# Mixing of the 3s²3d and 3s3p² ²D terms of aluminium, inferred from term energies and fine structure

## Problem

The even-parity configurations $3s^23d$ and $3s3p^2$ of neutral aluminium each contain one $^2D$ term. Treat them in the following model.

1. All electrons occupy one common set of orthonormal central-field orbitals, with real radial functions $P_{nl}(r)$ and Condon–Shortley spherical harmonics. The core is closed.
2. The two terms, $|1\rangle$ from $3s^23d$ and $|2\rangle$ from $3s3p^2$, are coupled to each other and to no other term. The spin-independent Hamiltonian has the diagonal elements $H_{11}$ and $H_{22}$ and the real off-diagonal element $V\neq0$.
3. The fine structure comes from the one-electron operator $H_{\rm so}=\sum_i\xi(r_i)\,\mathbf l_i\cdot\mathbf s_i$, with angular momenta in units of $\hbar$. The radial average of $\xi$ in the $3d$ orbital is $\zeta$.
4. The ground term is pure $3s^23p\;{}^2P^\circ$.

Energies are expressed as wavenumbers and counted from the centre of gravity of the ground term. The centre of gravity of a term is the mean of its levels with weights $2J+1$. The subscripts $-$ and $+$ label the lower and the upper $^2D$ term, and the interval of a term is $\delta=E(J=5/2)-E(J=3/2)$. The radial dipole integrals are

$$I_{sp}=\int_0^\infty P_{3s}\,r\,P_{3p}\,dr,\qquad I_{pd}=\int_0^\infty P_{3p}\,r\,P_{3d}\,dr,$$

and the signs of the radial functions are chosen so that both are positive.

The data below are made for the exercise and rounded as data are. Their errors are independent. The parameters inferred from them belong to the model and are not measured properties of aluminium.

| Datum | Value | Standard uncertainty |
|---|---|---|
| Lower centre of gravity $E_-$ | 32440 cm⁻¹ | 5 cm⁻¹ |
| Upper centre of gravity $E_+$ | 46810 cm⁻¹ | 10 cm⁻¹ |
| Lower interval $\delta_-$ | 1.35 cm⁻¹ | 0.02 cm⁻¹ |
| Upper interval $\delta_+$ | 0.43 cm⁻¹ | 0.03 cm⁻¹ |
| Ratio $\rho$ of the electric-dipole multiplet strengths from the ground term, upper to lower | 8.6 | 0.9 |
| Ratio of radial integrals $\kappa=I_{sp}/I_{pd}$ | 0.95 | 0.05 |

**(a)** Diagonalise the spin-independent problem. What do the two term energies determine?

**(b)** Express $V$ through a Slater integral, and the two intervals through the mixing angle.

**(c)** Infer $H_{11}$, $H_{22}$, $|V|$ and $\zeta$.

**(d)** Derive the weak-coupling formulas and compare them with the result.

**(e)** Carry the errors of the data through to the parameters. Which datum must be improved, and how far, to give $|V|$ to 1 %?

**(f)** Find the error made by treating $\zeta$ in first order, and the sensitivity of the result to an intrinsic interval of term $|2\rangle$.

**(g)** Determine the sign of $V$.

## Solution

### (a) Eigenvalues, mixing angle and level repulsion

Put $\Delta=H_{22}-H_{11}$. The secular equation $(H_{11}-E)(H_{22}-E)=V^2$ has the roots

$$E_\mp=\frac{H_{11}+H_{22}}{2}\mp\sqrt{\frac{\Delta^2}{4}+V^2}.\tag{1}$$

Their sum and their difference $G$ are

$$E_-+E_+=H_{11}+H_{22},\qquad G=E_+-E_-=\sqrt{\Delta^2+(2|V|)^2}.\tag{2}$$

The first relation is the conservation of the trace. The second shows that the gap is never below $2|V|$, with equality at $\Delta=0$. It also gives $G>|\Delta|$, so the two eigenvalues lie outside the interval between the diagonal energies: the levels repel.

Let $\eta=\pm1$ be the sign of $V$, and define the mixing angle $0<\theta<\pi/2$ by

$$\cos2\theta=\frac{\Delta}{G},\qquad \sin2\theta=\frac{2|V|}{G},\qquad\text{so that}\qquad\tan2\theta=\frac{2|V|}{H_{22}-H_{11}}.\tag{3}$$

After subtraction of the mean energy the Hamiltonian matrix is

$$\frac G2\begin{pmatrix}-\cos2\theta&\eta\sin2\theta\\ \eta\sin2\theta&\cos2\theta\end{pmatrix}.$$

Multiplying out with the addition theorems shows that its eigenvectors for $-G/2$ and $+G/2$ are

$$|-\rangle=\cos\theta\,|1\rangle-\eta\sin\theta\,|2\rangle,\qquad |+\rangle=\eta\sin\theta\,|1\rangle+\cos\theta\,|2\rangle.\tag{4}$$

The admixed weight $w=\sin^2\theta$ is the share of $3s3p^2$ in the lower term and equally the share of $3s^23d$ in the upper term. Since $\cos2\theta=1-2w$ and $\sin2\theta=2\sqrt{w(1-w)}$, equations (2) and (3) can be solved for the matrix elements:

$$H_{11}=E_-+wG,\qquad H_{22}=E_+-wG,\qquad |V|=G\sqrt{w(1-w)}.\tag{5}$$

Every $w$ between 0 and 1 reproduces the same two energies. In the plane with coordinates $(\Delta,2|V|)$ the energies fix a semicircle of radius $G$ and leave the polar angle $2\theta$ open.

Part (b) shows that the eigenvalues (1) are the centres of gravity to first order in $\zeta$. The two term energies therefore give the trace, 79250 cm⁻¹, the gap $G$ = 14370 cm⁻¹, and the bound $|V|\le G/2$ = 7185 cm⁻¹. A further observable is needed to fix $w$.

### (b) The coupling and the fine structure

Each configuration has a single determinant with $M_L=2$ and $M_S=1/2$. Neither has a determinant with higher $M_L$, or with $M_L=2$ and higher $M_S$. These two determinants are therefore the $^2D$ states with $J=M_J=5/2$. With $m_l$ as subscript and the core omitted, their phases are fixed by the orders

$$|1\rangle=\left|3s_0^\uparrow\;3s_0^\downarrow\;3d_2^\uparrow\right|,\qquad |2\rangle=\left|3s_0^\uparrow\;3p_1^\downarrow\;3p_1^\uparrow\right|.\tag{6}$$

**Coulomb coupling.** The determinants differ in two spin orbitals. By the Slater–Condon rules, $V$ is the direct minus the exchange element of the Coulomb repulsion between the pairs $(3s_0^\downarrow,3d_2^\uparrow)$ and $(3p_1^\downarrow,3p_1^\uparrow)$. The exchange element vanishes by spin orthogonality. In the direct element insert

$$\frac1{r_{12}}=\sum_{k,q}\frac{r_<^k}{r_>^{k+1}}\,C^k_q(1)^*\,C^k_q(2),\qquad C^k_q=\sqrt{\frac{4\pi}{2k+1}}\,Y_{kq},$$

where $r_<$ and $r_>$ are the smaller and the larger of the two radii. The step between $s_0$ and $p_1$ selects $k=q=1$. The two angular integrals are

$$\langle p_1|C^1_1|s_0\rangle=\frac1{\sqrt3},\qquad\langle d_2|C^1_1|p_1\rangle=\sqrt{\frac{2}{5}}.\tag{7}$$

Their product gives

$$V=\sqrt{\frac{2}{15}}\,R^1,\qquad R^1=\frac{e^2}{4\pi\varepsilon_0hc}\iint P_{3s}(r_1)P_{3p}(r_1)\,\frac{r_<}{r_>^2}\,P_{3d}(r_2)P_{3p}(r_2)\,dr_1\,dr_2.\tag{8}$$

The spin-independent Hamiltonian commutes with $\mathbf L$ and $\mathbf S$, so the same $V$ holds for both values of $J$ and for every $M_J$.

**Spin–orbit elements.** By the Wigner–Eckart theorem, $H_{\rm so}$ acts within one $LS$ term as $A\,\mathbf L\cdot\mathbf S$ with a constant $A$. The eigenvalues of $\mathbf L\cdot\mathbf S$ are $\lambda_J=[J(J+1)-L(L+1)-S(S+1)]/2$, which for $^2D$ gives $\lambda_{5/2}=1$ and $\lambda_{3/2}=-3/2$.

Because $\lambda_{5/2}=1$, the constant $A$ equals the expectation value of $H_{\rm so}$ in the determinant (6). This is the sum of $m_lm_s$ over the occupied orbitals, each multiplied by its radial average of $\xi$. In $|1\rangle$ the $3d$ electron has $m_lm_s=1$, so $A_1=\zeta$. In $|2\rangle$ the two $3p$ electrons contribute $-1/2$ and $+1/2$ with the same radial factor, so $A_2=0$.

A one-electron operator has no element between configurations that differ in two orbitals. The Hamiltonian for given $J$ is thus

$$H_J=\begin{pmatrix}H_{11}+\lambda_J\zeta&V\\V&H_{22}\end{pmatrix}.\tag{9}$$

For $|\zeta|\ll G$, first-order perturbation theory with the states (4) shifts the lower level by $\lambda_J\zeta(1-w)$ and the upper level by $\lambda_J\zeta w$. These shifts leave the centres of gravity at the values (1), because $6\lambda_{5/2}+4\lambda_{3/2}=0$. With $\lambda_{5/2}-\lambda_{3/2}=5/2$ the intervals are

$$\delta_-=\tfrac{5}{2}\,\zeta\,(1-w),\qquad\delta_+=\tfrac{5}{2}\,\zeta\,w.\tag{10}$$

The two terms share the interval of the $3d$ electron in proportion to their $3s^23d$ content.

### (c) Inversion

Write $b=\delta_-+\delta_+$. The sum and the ratio of the equations (10) give

$$\zeta=\frac{2b}5,\qquad w=\frac{\delta_+}{b},\qquad\tan^2\theta=\frac{\delta_+}{\delta_-}.\tag{11}$$

Insertion in (5) expresses the remaining parameters through the data:

$$H_{11}=\frac{\delta_-E_-+\delta_+E_+}{b},\qquad H_{22}=\frac{\delta_+E_-+\delta_-E_+}{b},\qquad|V|=G\,\frac{\sqrt{\delta_-\delta_+}}{b}.\tag{12}$$

For two positive intervals this solution is unique, apart from the sign of $V$.

The data give $b$ = 1.78 cm⁻¹, hence $\zeta$ = 0.712 cm⁻¹, $w$ = 0.242 and $\theta$ = 29.4°. The matrix elements, written to whole wavenumbers so that the trace can be checked, are

- $H_{11}$ = 35911 cm⁻¹,
- $H_{22}$ = 43339 cm⁻¹,
- $|V|$ = 6151 cm⁻¹.

By (8), $|R^1|$ = 16845 cm⁻¹.

Since $\delta_->\delta_+$, the weight $w$ is below $1/2$ and $\Delta=(1-2w)G$ is positive. The lower term consists to 75.8 % of $3s^23d$. The coupling pushes it down by $wG$ = 3471 cm⁻¹ and the upper term up by the same amount. It thereby widens the separation from $\Delta$ = 7427 cm⁻¹ to the observed gap, which exceeds its lower bound $2|V|$ = 12302 cm⁻¹.

### (d) Weak coupling

For $\Delta>0$ put $x=|V|/\Delta$, so that $G=\Delta\sqrt{1+4x^2}$. Equations (1) and (3) and the binomial series give

$$H_{11}-E_-=E_+-H_{22}=\frac\Delta2\left(\sqrt{1+4x^2}-1\right)=\frac{V^2}{\Delta}\left(1-x^2+\dots\right),\tag{13}$$

$$w=\frac{1}{2}\left(1-\frac1{\sqrt{1+4x^2}}\right)=\frac{V^2}{\Delta^2}\left(1-3x^2+\dots\right).\tag{14}$$

For $x\ll1$ the shift is $V^2/(H_{22}-H_{11})$ and the admixed weight is $V^2/(H_{22}-H_{11})^2$. The square root has branch points at $x=\pm i/2$, so both series converge for $x<1/2$ and diverge for $x>1/2$.

The error of the leading terms follows in closed form from $V^2=G^2w(1-w)$ and $\Delta=(1-2w)G$:

$$\frac{V^2/\Delta}{wG}=\frac{1-w}{1-2w},\qquad\frac{V^2/\Delta^2}{w}=\frac{1-w}{(1-2w)^2}.\tag{15}$$

Both ratios exceed 1 for $0<w<1/2$, so the leading terms overestimate the shift and the weight.

The inferred parameters give $x$ = 0.828, which lies outside the radius of convergence. The weak-coupling shift would be 5094 cm⁻¹, too large by a factor of 1.47. The weak-coupling weight would be 0.686, too large by a factor of 2.84. These data therefore have to be analysed with the closed form (1).

### (e) Propagation of errors

Linearise in the errors of the data. For functions $f$ and $g$ of independent data $z_i$ with standard uncertainties $\sigma(z_i)$,

$$\operatorname{cov}(f,g)=\sum_i\frac{\partial f}{\partial z_i}\frac{\partial g}{\partial z_i}\,\sigma^2(z_i),\qquad\sigma^2(f)=\operatorname{cov}(f,f).$$

Define the relative uncertainties $\epsilon_\mp=\sigma(\delta_\mp)/\delta_\mp$. The gap has the variance $\sigma^2(G)=\sigma^2(E_-)+\sigma^2(E_+)$. Numerically $\epsilon_-$ = 1.48 %, $\epsilon_+$ = 6.98 % and $\sigma(G)$ = 11.2 cm⁻¹.

**Weight and spin–orbit parameter.** Differentiation of (11) gives

$$dw=w(1-w)\left(\frac{d\delta_+}{\delta_+}-\frac{d\delta_-}{\delta_-}\right).$$

A scale error common to the two intervals cancels from $w$, and hence from $H_{11}$, $H_{22}$ and $|V|$. For the independent errors,

$$\sigma(w)=w(1-w)\sqrt{\epsilon_-^2+\epsilon_+^2},\qquad\sigma(\zeta)=\tfrac{2}{5}\sqrt{\sigma^2(\delta_-)+\sigma^2(\delta_+)}.\tag{16}$$

The values are $\sigma(w)$ = 0.013 and $\sigma(\zeta)$ = 0.014 cm⁻¹.

**Diagonal energies.** The weight is computed from the intervals, so $E_-$, $E_+$ and $w$ have independent errors. From (5),

$$dH_{11}=(1-w)\,dE_-+w\,dE_++G\,dw,$$

$$dH_{22}=w\,dE_-+(1-w)\,dE_+-G\,dw.$$

It follows that

$$\begin{aligned}\sigma^2(H_{11})&=(1-w)^2\sigma^2(E_-)+w^2\sigma^2(E_+)+G^2\sigma^2(w),\\ \sigma^2(H_{22})&=w^2\sigma^2(E_-)+(1-w)^2\sigma^2(E_+)+G^2\sigma^2(w),\\ \operatorname{cov}(H_{11},H_{22})&=w(1-w)\,\sigma^2(G)-G^2\sigma^2(w).\end{aligned}\tag{17}$$

The uncertainties are 188 cm⁻¹ for $H_{11}$ and 188 cm⁻¹ for $H_{22}$. Each is more than ten times the uncertainty of either term energy, because the error of $w$ is multiplied by the whole gap.

This error enters the two diagonal energies with opposite signs. Their correlation coefficient, the covariance divided by the product of the two uncertainties, is -0.9982. For the sum and the difference, the two variances and the covariance give

$$\sigma(H_{11}+H_{22})=\sigma(G),\qquad\sigma^2(\Delta)=(1-2w)^2\sigma^2(G)+\left[2\sigma(w)\,G\right]^2.\tag{18}$$

The trace is thus known to 11 cm⁻¹, while $\sigma(\Delta)$ = 376 cm⁻¹. In the plane of part (a), an error of $w$ moves the solution along the semicircle, and an error of $G$ changes the radius.

**Coupling.** The logarithmic differential of $|V|=G\sqrt{w(1-w)}$ is

$$\frac{d|V|}{|V|}=\frac{dG}{G}+\frac{1-2w}{2w(1-w)}\,dw.$$

With the expression for $\sigma(w)$ this yields

$$\frac{\sigma^2(V)}{V^2}=\frac{\sigma^2(G)}{G^2}+\left(\tfrac{1}{2}-w\right)^2\left(\epsilon_-^2+\epsilon_+^2\right).\tag{19}$$

The contribution of the intervals vanishes in this order at $w=1/2$, where $|V|$ has its maximum $G/2$. For the present data the relative uncertainty is 1.84 %, or $\sigma(V)$ = 113 cm⁻¹. By (8), $R^1$ has the same relative uncertainty. The variance of $V$ divides as follows.

| Source | Share of the variance of $V$ |
|---|---|
| Both term energies | 0.2 % |
| Lower interval | 4.3 % |
| Upper interval | 95.5 % |

The upper interval dominates, so the linearisation is checked on this datum. Raising $\delta_+$ by its uncertainty in (12) raises $|V|$ by 106 cm⁻¹, and lowering it by the same amount lowers $|V|$ by 117 cm⁻¹. The linear estimate $|V|(\tfrac{1}{2}-w)\epsilon_+$ = 111 cm⁻¹ lies between the two changes and within a tenth of each.

To reach a relative uncertainty $\tau$ in $|V|$ with the other data unchanged, solve $\sigma^2(V)/V^2=\tau^2$ for the uncertainty of the upper interval:

$$\sigma(\delta_+)=\delta_+\sqrt{\frac{\tau^2-\sigma^2(G)/G^2}{(1/2-w)^2}-\epsilon_-^2}.\tag{20}$$

For $\tau$ = 1 % the upper interval must be known to 0.015 cm⁻¹. Improving the other three data cannot reach this target, since the present contribution of $\delta_+$ by itself is 1.80 % of $|V|$.

### (f) Errors of the method

**Higher orders in $\zeta$.** The two matrices (9) can be inverted without expansion. The difference of their traces is $\delta_-+\delta_+=5\zeta/2$, so the value of $\zeta$ in (11) holds to all orders. The mean of their traces with weights $2J+1$ shows that the sum of the centres of gravity remains $H_{11}+H_{22}$.

Let $\Delta'$ and $V'$ be the parameters of this unexpanded inversion, and keep $G$ and $w=\delta_+/b$ as abbreviations for the data. By (2), the gap between the two levels of given $J$ obeys

$$G_J^2=(\Delta'-\lambda_J\zeta)^2+(2|V'|)^2.\tag{21}$$

In each term the $J=5/2$ level lies $2\delta/5$ above the centre of gravity and the $J=3/2$ level lies $3\delta/5$ below it. Hence

$$G_{5/2}=G-\tfrac{2}{5}(\delta_--\delta_+),\qquad G_{3/2}=G+\tfrac{3}{5}(\delta_--\delta_+).$$

Subtracting the two equations for $G_J^2$ eliminates $V'$ and leaves $G_{3/2}^2-G_{5/2}^2=5\zeta(\Delta'+\zeta/4)$. The solution is

$$\Delta'=(1-2w)G-w(1-w)\zeta,\qquad|V'|=\tfrac{1}{2}\sqrt{G_{5/2}^2-(\Delta'-\zeta)^2}.\tag{22}$$

Compared with part (c), the separation is lower by 0.13 cm⁻¹ and the coupling is higher by 0.04 cm⁻¹. Both changes are less than a thousandth of the corresponding standard uncertainties, which justifies the first-order treatment.

**An intrinsic interval of the second term.** Suppose that $|2\rangle$ had an interval $a$ of its own in place of zero, with its centre of gravity unchanged. By the trace, the interval of $|1\rangle$ would be $b-a$. In first order the upper interval would then be $\delta_+=w(b-a)+(1-w)a$, so that

$$w=\frac{\delta_+-a}{b-2a},\qquad\left.\frac{\partial w}{\partial a}\right|_{a=0}=-\frac{1-2w}{b}.\tag{23}$$

In linear order, an interval of magnitude $b\,\sigma(w)/(1-2w)$ = 0.045 cm⁻¹ moves $w$ by one standard uncertainty. The two energies and two intervals cannot determine $a$ as a fifth parameter. The uncertainties of part (e) are therefore conditional on $A_2=0$, which follows from premises 1 to 3.

### (g) The sign of the coupling

The energies depend on $V^2$, whereas a transition amplitude to one of the states (4) contains $\eta$. Take the component $|0\rangle=\left|3s_0^\uparrow\;3s_0^\downarrow\;3p_1^\uparrow\right|$ of the ground term and the dipole component $D=\sum_ir_iC^1_1(i)$. This operator reaches $|1\rangle$ by the step $3p_1^\uparrow\to3d_2^\uparrow$ and $|2\rangle$ by the step $3s_0^\downarrow\to3p_1^\downarrow$. Neither step changes the order of the orbitals in (6), so (7) gives

$$d_1=\langle1|D|0\rangle=\sqrt{\tfrac{2}{5}}\,I_{pd},\qquad d_2=\langle2|D|0\rangle=\frac{I_{sp}}{\sqrt3}.$$

Write $d_1=d\cos\varphi$ and $d_2=d\sin\varphi$ with $d>0$, so that $\tan\varphi=\sqrt{5/6}\,\kappa$. The amplitudes to the mixed states are

$$\langle-|D|0\rangle=d\cos(\varphi+\eta\theta),\qquad\langle+|D|0\rangle=d\sin(\varphi+\eta\theta).$$

The sum of their squares is $d^2$ for any $\theta$: mixing redistributes the strength and conserves its total. Both multiplets are of the type $^2P^\circ\to{}^2D$, so the Wigner–Eckart factors that relate these squares to the multiplet strengths cancel in the ratio:

$$\rho=\tan^2(\varphi+\eta\theta).\tag{24}$$

The data give $\varphi$ = 40.9°. Because $\varphi>\theta$ and $\varphi+\theta<\pi/2$, the angle $\varphi+\eta\theta$ lies in the first quadrant for either sign. It must therefore equal $\chi=\arctan\sqrt\rho$ = 71.2°.

Differentiation of the definitions of $\theta$ and $\varphi$ gives their uncertainties in radians:

$$\sigma(\theta)=\frac{\sigma(w)}{2\sqrt{w(1-w)}},\qquad\sigma(\varphi)=\sqrt{\tfrac{5}{6}}\,\cos^2\varphi\;\sigma(\kappa).\tag{25}$$

In degrees these are 0.87° and 1.49°. The two angles come from different data, so their variances add. The predicted ratio $\rho_\eta=\tan^2(\varphi+\eta\theta)$ therefore has the uncertainty

$$\sigma(\rho_\eta)=2\sqrt{\rho_\eta}\,(1+\rho_\eta)\sqrt{\sigma^2(\varphi)+\sigma^2(\theta)}.\tag{26}$$

The observed ratio is independent of the prediction, so the residual $\rho-\rho_\eta$ has the standard uncertainty $\sqrt{\sigma^2(\rho)+\sigma^2(\rho_\eta)}$.

| Hypothesis | Predicted angle | Predicted ratio $\rho_\eta$ | Residual $\rho-\rho_\eta$ in standard uncertainties |
|---|---|---|---|
| $V>0$ | 70.4° | 7.9 ± 1.5 | 0.4 |
| $V<0$ | 11.5° | 0.041 ± 0.013 | 9.5 |

The positive sign agrees with the observed ratio within one standard uncertainty, and the negative sign misses it by more than nine. The two amplitudes thus interfere destructively in the lower term and constructively in the upper term. Since $\rho$ and $\kappa$ were not used in part (c), the agreement is also an independent test of the mixing angle.

The predicted strength ratio $\rho_\eta=\tan^2(\varphi+\eta\theta)$ is plotted on a logarithmic scale against the mixing angle for both signs of $V$, with $\kappa$ = 0.95 held fixed. From the common value 0.75 without mixing, it rises for $V>0$ and falls for $V<0$ over the range shown. At the angle $\theta$ = 29.4° inferred from the intervals, the two curves are more than two orders of magnitude apart, and only the one for $V>0$ passes close to the observed ratio 8.6.

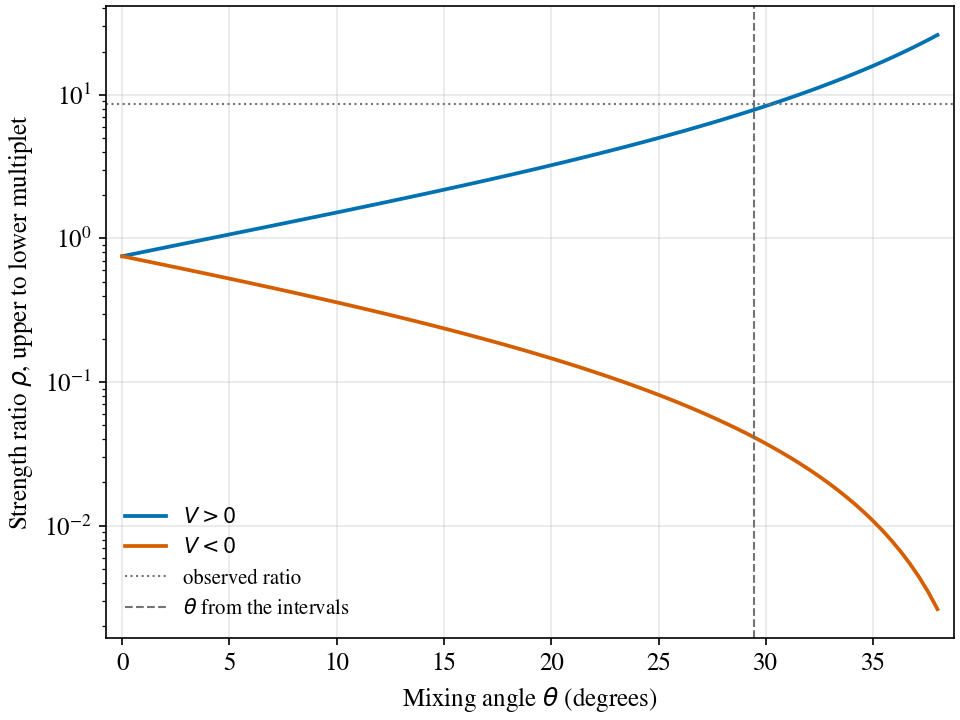

With the phases (6) and positive $I_{sp}$ and $I_{pd}$, the parameters of the model are:

| Parameter | Value | Standard uncertainty |
|---|---|---|
| $H_{11}$, term of $3s^23d$ | 35911 cm⁻¹ | 188 cm⁻¹ |
| $H_{22}$, term of $3s3p^2$ | 43339 cm⁻¹ | 188 cm⁻¹ |
| Coupling $V$ | +6151 cm⁻¹ | 113 cm⁻¹ |
| Slater integral $R^1$ | +16845 cm⁻¹ | 311 cm⁻¹ |
| Spin–orbit parameter $\zeta$ | 0.712 cm⁻¹ | 0.014 cm⁻¹ |
| Admixed weight $w$ | 0.242 | 0.013 |